# Volume energy loss in the hydrogen afterglow

Dear colleague,

After source turn-off, the electrons in your germanium cleaning plasma cool by a power law if all their energy leaves through the walls. The premise I want to examine is the neglect of inelastic collisions in the volume. Dropping it shifts the time origin of the late power law and leaves its exponent unchanged. For a model of your plasma I can also say how large the shift is.

## Where the assumption enters

Let $T$ be the electron temperature in energy units, $n$ the plasma density, and $t$ the time since turn-off. The source and the bias are off, ionisation has stopped, and electrons and ions are lost in pairs at the walls at the rate $v_0\sqrt{T/T_0}$ per pair. Each lost pair costs the electrons an energy $\kappa T$. The particle balance is

$$\frac{dn}{dt}=-v_0\sqrt{\frac{T}{T_0}}\;n .$$

The energy balance, with a volume loss power $P$ per electron still in it, is

$$\frac{d}{dt}\left(\tfrac32 nT\right)=-\kappa T\,v_0\sqrt{\frac{T}{T_0}}\;n-nP .$$

The assumption is $P=0$, and it enters in this last term. Expanding the left side and inserting the particle balance gives

$$\frac{dT}{dt}=-\left(\frac{2\kappa}{3}-1\right)v_0\sqrt{\frac{T}{T_0}}\;T-\frac23P .$$

The $-1$ in the bracket arises because a lost electron no longer shares in the thermal energy $\tfrac32 nT$.

Now use $s=\sqrt{T_0/T}$, which starts at 1 and grows as the electrons cool. For $P=0$ the equation becomes $ds/dt=c$, so that

$$T=\frac{T_0}{(1+ct)^2},\qquad n=\frac{n_0}{(1+ct)^{v_0/c}},\qquad c=\frac{v_0}{2}\left(\frac{2\kappa}{3}-1\right).$$

The density law follows from $d\ln n/dt=-v_0/s$.

## The two wall parameters

For cold ions of mass $M$ entering the sheath at the Bohm speed, $v_0=\sqrt{T_0/M}/\ell$. Here $\ell$ is the plasma volume divided by the wall area, multiplied by the ratio of mean density to sheath-edge density. I hold it constant.

Maxwellian electrons deliver a mean kinetic energy $2T$ to a floating wall. They also supply the energy that the field gives to the ions: $T/2$ before the sheath and $\Lambda T$ inside it. Equal electron and ion fluxes require

$$\sqrt{\frac{T}{M}}=\frac14\sqrt{\frac{8T}{\pi m_e}}\;e^{-\Lambda},\qquad \Lambda=\frac12\ln\frac{M}{2\pi m_e},\qquad \kappa=\frac52+\Lambda .$$

So $\kappa$ does not depend on $T$, provided the sheath follows the falling temperature without delay.

## Putting the volume loss back

Let the gas have one inelastic channel. Each event costs an electron the energy $W$, and the rate per electron is $\nu e^{-W/T}$ with $\nu=n_gK_0$, where $n_g$ is the gas density and $K_0$ a constant rate coefficient. The channel neither creates nor removes electrons, and energy returned by excited molecules is left out. Then $P=\nu W e^{-W/T}$. With $\epsilon=W/T_0$ the cooling equation becomes

$$\frac{ds}{dt}=c\,[1+q(s)],\qquad q(s)=a\,s^3e^{-\epsilon s^2},\qquad a=\frac{\nu\epsilon}{3c}.$$

The function $q$ is the ratio of volume cooling to net wall cooling of the temperature. The factor $s^3$ appears because wall cooling weakens as $T^{3/2}$. The exponential appears because cold electrons cannot excite the channel. The two compete, and $q$ peaks at $s^2=3/(2\epsilon)$, that is, at

$$T=\tfrac23W .$$

If $T_0$ lies above this temperature, the volume loss is relatively most important some time after turn-off, not at turn-off itself. The peak value is

$$q_m=a\left(\frac{3}{2\epsilon}\right)^{3/2}e^{-3/2}=\frac{\nu\ell}{2\kappa/3-1}\sqrt{\frac{3M}{2W}}\;e^{-3/2}.$$

The starting temperature has cancelled. At fixed gas temperature, $q_m$ is proportional to pressure times $\ell$.

## The first correction

Separating variables gives the time needed to reach a given $s$:

$$ct=\int_1^s\frac{dx}{1+q(x)}=s-1-\int_1^s\frac{q(x)}{1+q(x)}\,dx .$$

To first order in $a$, the last integrand is $q$. Define

$$\delta(s)=\int_1^s q(x)\,dx=\frac{a}{2\epsilon^2}\left[(1+\epsilon)e^{-\epsilon}-(1+\epsilon s^2)e^{-\epsilon s^2}\right].$$

A given temperature is therefore reached earlier than the power law says, by $\delta(s)/c$ to first order. Since $q/(1+q)$ lies between $q/(1+q_m)$ and $q$, the full time saving $\Delta t$ of the model obeys

$$\frac{\delta(s)}{c\,(1+q_m)}\le\Delta t\le\frac{\delta(s)}{c}.$$

At a given time, write $z=1+ct$. To first order the upper limit $s$ in $\delta$ may be replaced by $z$, so

$$T\simeq\frac{T_0}{[z+\delta(z)]^2}\simeq\frac{T_0}{z^2}\left[1-\frac{2\delta(z)}{z}\right].$$

At late times $\delta$ tends to the constant

$$\delta_\infty=\frac{a(1+\epsilon)e^{-\epsilon}}{2\epsilon^2}=\frac{\nu(1+\epsilon)e^{-\epsilon}}{6c\,\epsilon}.$$

The temperature then follows the old power law with $t$ replaced by $t+\delta_\infty/c$. The volume loss acts during a finite span of the cooling and leaves behind a displaced clock.

The density responds in the opposite direction. Colder electrons mean a slower Bohm flux, so more plasma survives. Expanding $1/s$ in $d\ln n/dt=-v_0/s$ gives, relative to the power-law density $n_{\rm pl}$,

$$\ln\frac{n}{n_{\rm pl}}\simeq\frac{v_0}{c}\int_1^z\frac{\delta(x)}{x^2}\,dx=\frac{v_0}{c}\left[a\int_1^z x^2e^{-\epsilon x^2}dx-\frac{\delta(z)}{z}\right].$$

For large $z$ the last term vanishes and the correction approaches

$$\frac{v_0a}{c}\left[\frac{e^{-\epsilon}}{2\epsilon}+\frac{\sqrt\pi\,\mathrm{erfc}\sqrt\epsilon}{4\epsilon^{3/2}}\right].$$

The density thus ends up higher by a constant factor, and its exponent $v_0/c$ is also unchanged.

## How large it is in your chamber

Take hydrogen at 0.1 Pa and 300 K, with H$_3^+$ of mass 3.02 amu as the model's single ion species. I assume $T_0=$ 3 eV and $\ell=$ 5 cm. For the inelastic channel I assume $W=$ 0.5 eV and $K_0=$ 3 × 10⁻⁹ cm³/s. The numbers below belong to this model and are not measured properties of hydrogen.

The wall parameters are $\kappa=$ 5.89, $v_0=$ 1.96 × 10⁵ s⁻¹ and $c=$ 2.86 × 10⁵ s⁻¹. The volume channel has $\nu=$ 7.24 × 10⁴ s⁻¹. Its peak importance is $q_m=$ 0.0846, reached at $T=$ 0.333 eV. Volume cooling therefore stays below a tenth of the net wall cooling throughout the afterglow.

The small ratio nevertheless accumulates. The table compares the power law, the first-order form $T_0/(z+\delta)^2$, and the full model obtained by inverting the time integral numerically.

| Time (µs) | Power law (eV) | First order (eV) | Full model (eV) |
|---|---|---|---|
| 2 | 1.21 | 1.19 | 1.19 |
| 5 | 0.507 | 0.482 | 0.482 |
| 10 | 0.201 | 0.184 | 0.184 |

At 10 µs the full model is 8.5 percent colder than the power law. The first-order density correction at that time is an increase of 1.8 percent, and its late-time limit is 6.0 percent. The density correction lags because it has to build up through a reduced loss rate.

The late displacement of the clock is $\delta_\infty/c=$ 0.872 µs to first order. By the bound above, this figure exceeds the full model's displacement by at most 8.5 percent of the latter.

The first-order time saving $\delta/c$ is compared with the full model's $\Delta t$, each plotted against the time at which the power law reaches the same temperature, for 0.1 Pa, $T_0=$ 3 eV, $\ell=$ 5 cm and $W=$ 0.5 eV, with the other parameters as above. Both savings build up during the cooling and then level off, which is the displaced clock. The full model levels off slightly below the first-order limit $\delta_\infty/c$.

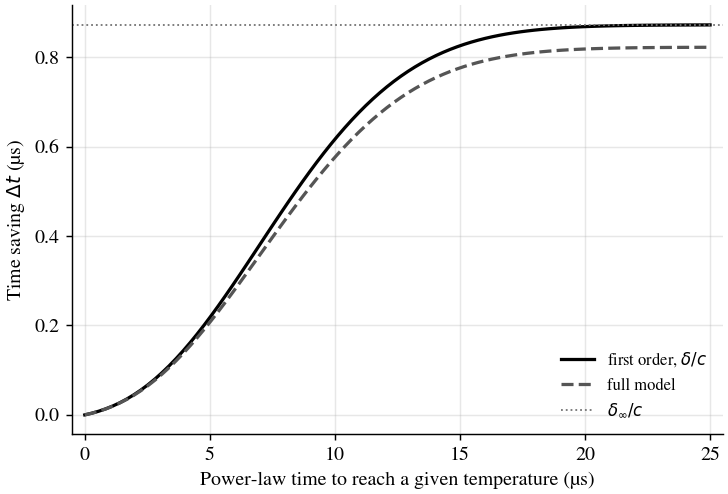

## What this means at the germanium surface

Let the germanium sample float, and let the ions cross the presheath and sheath without collisions. They then arrive with the energy $(\tfrac12+\Lambda)T$, which falls in proportion to $T$. Suppose the next step of your pulse sequence may begin once this energy has dropped to 1 eV. The corresponding electron temperature is 0.257 eV.

The power law asks you to wait 8.43 µs. With the volume loss, the first-order wait is 7.93 µs, and the full model gives 7.97 µs. A delay set by the power law is therefore on the safe side: the ions have already fallen below the chosen energy when it ends.

With $\ell$, gas temperature, ion species and channel held fixed, $q_m$ would reach 1 at 1.18 Pa. There, volume and net wall cooling would be equal at $T=2W/3$, and an expansion in small $q$ would no longer be justified at that temperature.

## A test you can make

Plot $T^{-1/2}$ against time. Without volume loss, the model gives a straight line of slope $c/\sqrt{T_0}$ starting at $1/\sqrt{T_0}$. With it, the local slope is larger by the factor $1+q$, and then returns to its old value. The late straight line, extended back to $t=0$, meets the axis at $(1+\delta_\infty)/\sqrt{T_0}$ to first order.

Under the premises used here, the late slope therefore measures the wall loss, and the raised intercept measures the volume loss. These premises include cold ions, constant $\ell$ and $\kappa$, Maxwellian electrons, and no energy returned to the electrons by the gas. For the parameters above, the intercept is raised by 25 percent to first order, while the slope never rises by more than 8.5 percent. 